# The wall effect: the stretch of CO bound through carbon on ruthenium

## Problem

Model a single CO molecule on a ruthenium surface as two point masses on a line along the surface normal. Atom 1 is carbon, with $m_1$ = 12 amu, and atom 2 is oxygen, with $m_2$ = 16 amu. The ruthenium surface is a rigid wall. A spring $k_s$ ties the carbon to the wall, and a spring $k$ joins the two atoms. Both springs are harmonic, the motion is undamped and stays on the normal, and no force acts between the oxygen and the wall.

Take the assumed force constants $k$ = 1900 N/m and $k_s$ = 250 N/m. All numerical results belong to this model. Frequencies are quoted as wavenumbers, $\tilde\nu=\omega/(2\pi c)$, with $c$ = 2.998 × 10¹⁰ cm/s.

**(a)** Find the wavenumber of the free molecule's stretch.

**(b)** Attach the molecule to the wall without changing $k$. Find the sign of the stretch shift, derive the shift to first order in $k_s/k$, and evaluate it.

**(c)** Find both normal modes without expanding, and determine the error of the first-order shift.

**(d)** Now let adsorption change the internal force constant to $k'$, with $k_s$ as before. A made-up reading puts the adsorbed stretch at $\tilde\nu_r$ = 2000 cm$^{-1}$. Find $k'$, and split the total shift into a part due to the changed bond and a part due to the wall.

## Solution

At each stop, write down your prediction before reading on.

### Step 1. The free molecule

Let $x_1$ and $x_2$ be the displacements from equilibrium, positive away from the surface, and let $r=x_2-x_1$ be the extension of the bond. Define

$$M=m_1+m_2,\qquad \mu=\frac{m_1m_2}{M},\qquad a=\frac{m_2}{M},\qquad b=\frac{m_1}{M}=1-a .$$

Without the wall, $m_1\ddot x_1=kr$ and $m_2\ddot x_2=-kr$. Divide each equation by its mass and subtract the first from the second. This gives $\ddot r=-(k/\mu)\,r$, so

$$\omega_0=\sqrt{k/\mu}.$$

Here $M$ = 28.0 amu, $a$ = 0.5714, $b$ = 0.4286 and $\mu$ = 6.857 amu = 1.139 × 10⁻²⁶ kg. Since 1 N/m = 1 kg/s$^2$, the ratio $k/\mu$ has the unit s$^{-2}$:

$\omega_0$ = [(1900 N/m)/(1.139 × 10⁻²⁶ kg)]$^{1/2}$ = 4.085 × 10¹⁴ s$^{-1}$.

Division by $2\pi c$ answers (a): $\tilde\nu_0$ = **2168.6 cm$^{-1}$**.

### Step 2. Add the wall

> **Predict.** Which of the two equations of motion gains a term, and what is that term?

The wall spring is stretched by $x_1$ and pulls on the carbon, so the carbon's equation gains $-k_sx_1$:

$$m_1\ddot x_1=-k_sx_1+k(x_2-x_1),\qquad m_2\ddot x_2=-k(x_2-x_1).$$

In a normal mode both displacements vary as $\cos\omega t$. The two linear equations for the amplitudes have a nonzero solution when their determinant vanishes:

$$(k+k_s-m_1\omega^2)(k-m_2\omega^2)-k^2=0. \tag{1}$$

Multiply out and divide by $m_1m_2$:

$$\omega^4-\left(\frac{k}{\mu}+\frac{k_s}{m_1}\right)\omega^2+\frac{k\,k_s}{m_1m_2}=0 .$$

Now divide by $\omega_0^4$ and introduce the pure numbers $\lambda=\omega^2/\omega_0^2$ and $\varepsilon=k_s/k$. Because $\mu/m_1=a$ and $\mu^2/(m_1m_2)=ab$,

$$P(\lambda)\equiv\lambda^2-(1+a\varepsilon)\lambda+ab\,\varepsilon=0. \tag{2}$$

### Step 3. The sign of the shift

> **Predict.** The free stretch lies at $\lambda=1$. What does the sign of $P(1)$ tell you about the roots?

Substitution gives

$$P(1)=-a\varepsilon+ab\,\varepsilon=-a^2\varepsilon<0 .$$

The parabola $P$ opens upward, so one root, $\lambda_+$, lies above 1 and the other, $\lambda_-$, lies below. As $\varepsilon\to0$ the roots tend to 1 and 0, which identifies $\lambda_+$ as the internal stretch. At fixed $k$, the stretch therefore moves **up** for every $k_s>0$.

### Step 4. The size of the shift

> **Predict.** The wall spring is attached to the carbon. Will the first-order shift contain the carbon's mass fraction $b$ or the oxygen's mass fraction $a$, and to what power?

Put $\lambda_+=1+u$ into Eq. (2):

$$u+u^2-a\varepsilon u-a^2\varepsilon=0 .$$

Insert $u=u_1\varepsilon+u_2\varepsilon^2+\dots$ and collect powers of $\varepsilon$. The first order gives $u_1=a^2$. The second gives $u_2=au_1-u_1^2=a^3b$. With $\sqrt{1+u}=1+u/2-u^2/8+\dots$, the shift $\delta\omega=\omega_+-\omega_0$ obeys

$$\frac{\delta\omega}{\omega_0}=\frac{a^2}{2}\,\varepsilon+\frac{a^3(4b-a)}{8}\,\varepsilon^2+O(\varepsilon^3). \tag{3}$$

For a rigid wall, collinear harmonic motion and unchanged $k$, the result to first order in $k_s/k$ is

$$\boxed{\frac{\delta\omega}{\omega_0}=\frac{k_s}{2k}\left(\frac{m_2}{m_1+m_2}\right)^2}$$

The oxygen's mass fraction appears because it fixes how far the carbon moves. In the free stretch the centre of mass is at rest, so $x_1=-ar$ and $x_2=br$. This motion has kinetic energy $\tfrac12\mu\dot r^2$, and it would store $\tfrac12k_sa^2r^2$ in the wall spring. The stiffness along it is thus $k+a^2k_s$, which reproduces $u_1=a^2$.

With the data, $\varepsilon$ = (250 N/m)/(1900 N/m) = 0.1316 and $a^2$ = 0.3265. The relative shift is 2.148 %, and the answer to (b) is

$\delta\tilde\nu$ = 0.02148 × 2168.6 cm$^{-1}$ = **46.59 cm$^{-1}$**.

> **Predict.** Turn the molecule over so that oxygen faces the wall, with the same two springs. Is the shift larger or smaller?

Exchanging the masses replaces $a$ by $b$. The first-order shift is multiplied by $(m_1/m_2)^2$ = 0.5625 and falls to 26.2 cm$^{-1}$. The heavier atom moves less in the stretch and loads the wall spring less.

### Step 5. Both modes without expansion

The roots of Eq. (2) are

$$\lambda_\pm=\tfrac12\left[1+a\varepsilon\pm\sqrt{(1-a\varepsilon)^2+4a^2\varepsilon}\right].$$

For the carbon-bound molecule, $\lambda_+$ = 1.0443 and $\lambda_-$ = 0.03086. From $\tilde\nu_\pm=\tilde\nu_0\sqrt{\lambda_\pm}$,

$\tilde\nu_+$ = **2216.2 cm$^{-1}$** and $\tilde\nu_-$ = **380.9 cm$^{-1}$**.

The full shift is 47.55 cm$^{-1}$. The first-order value falls short by 0.96 cm$^{-1}$, or 2.0 % of the shift. The second-order term of Eq. (3) contributes 1.00 cm$^{-1}$ and matches this deficit to within a tenth. This completes (c).

Step 5 is extended in the figure to wall springs from $k_s=0$ to $k_s=k$: the full shift of the carbon-bound molecule is plotted beside the first- and second-order results of Eq. (3), with $k$ = 1900 N/m held fixed. The shift is upward throughout, and at the assumed $k_s$ = 250 N/m the three curves nearly coincide. As the wall spring stiffens, the first-order line falls increasingly short, while including the second-order term overshoots by a smaller amount.

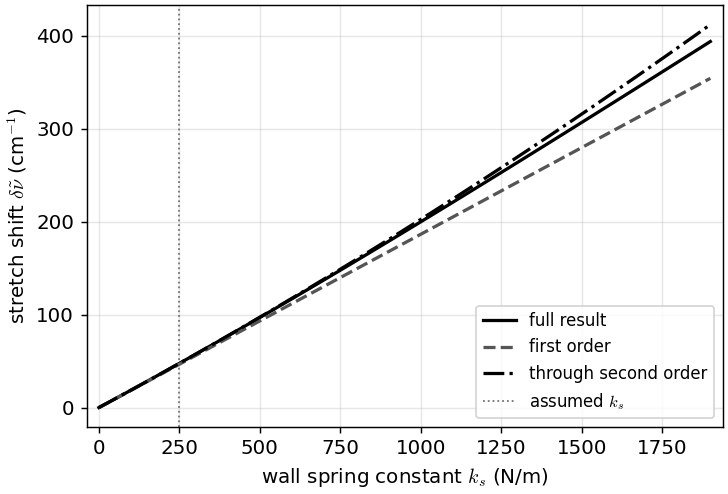

> **Predict.** A rigid molecule would oscillate against the wall at $\omega_T=\sqrt{k_s/M}$. Does the lower mode lie above or below this frequency?

The product of the roots of Eq. (2) is $ab\,\varepsilon$, which equals $\omega_T^2/\omega_0^2$. Hence

$$\omega_+\,\omega_-=\omega_0\,\omega_T .$$

The lower mode is divided by the same factor by which the stretch is multiplied. It lies below the rigid-molecule value $\tilde\nu_T$ = 389.3 cm$^{-1}$.

### Step 6. From a reading to a force constant

> **Predict.** The reading lies below $\tilde\nu_0$. If you convert it with the free-molecule formula $\mu\omega_r^2$, will you overestimate or underestimate the softening of the bond?

By Step 3 the wall cannot lower the stretch, so $k'$ must be smaller than $k$. Write Eq. (1) with $k'$ in place of $k$ and with $\omega=\omega_r=2\pi c\tilde\nu_r$. The terms in $k'^2$ cancel, leaving

$$k'(k_s-M\omega_r^2)-m_2\omega_r^2(k_s-m_1\omega_r^2)=0 .$$

Solve for $k'$ and separate the free-molecule term:

$$k'=\frac{m_2\omega_r^2\,(m_1\omega_r^2-k_s)}{M\omega_r^2-k_s}=\mu\omega_r^2-\frac{a^2k_s}{1-\omega_T^2/\omega_r^2}. \tag{4}$$

Since $\omega_r>\omega_T$, the subtracted term is positive. Then $\omega_r>\sqrt{k'/\mu}$, so the reading is the upper root, as a stretch must be.

Here $\omega_r$ = 3.767 × 10¹⁴ s$^{-1}$ and $\omega_T^2/\omega_r^2$ = 0.0379. Equation (4) gives

$k'$ = 1616.0 N/m − 84.8 N/m = **1531.2 N/m**.

The model bond has softened by 19.4 %. The free-molecule formula would give 14.9 %, an underestimate.

A free molecule with force constant $k'$ would vibrate at $\sqrt{k'/\mu}/(2\pi c)$ = 1946.8 cm$^{-1}$. Changing the bond first and attaching the wall second splits the shift as (d) requires:

| Change | Shift in cm$^{-1}$ |
|---|---|
| Softening from $k$ to $k'$, without the wall | -221.8 |
| Attaching the wall at fixed $k'$ | +53.2 |
| Total, $\tilde\nu_r-\tilde\nu_0$ | -168.6 |

In this model the wall effect cancels 24 % of the downshift caused by the softer C–O bond.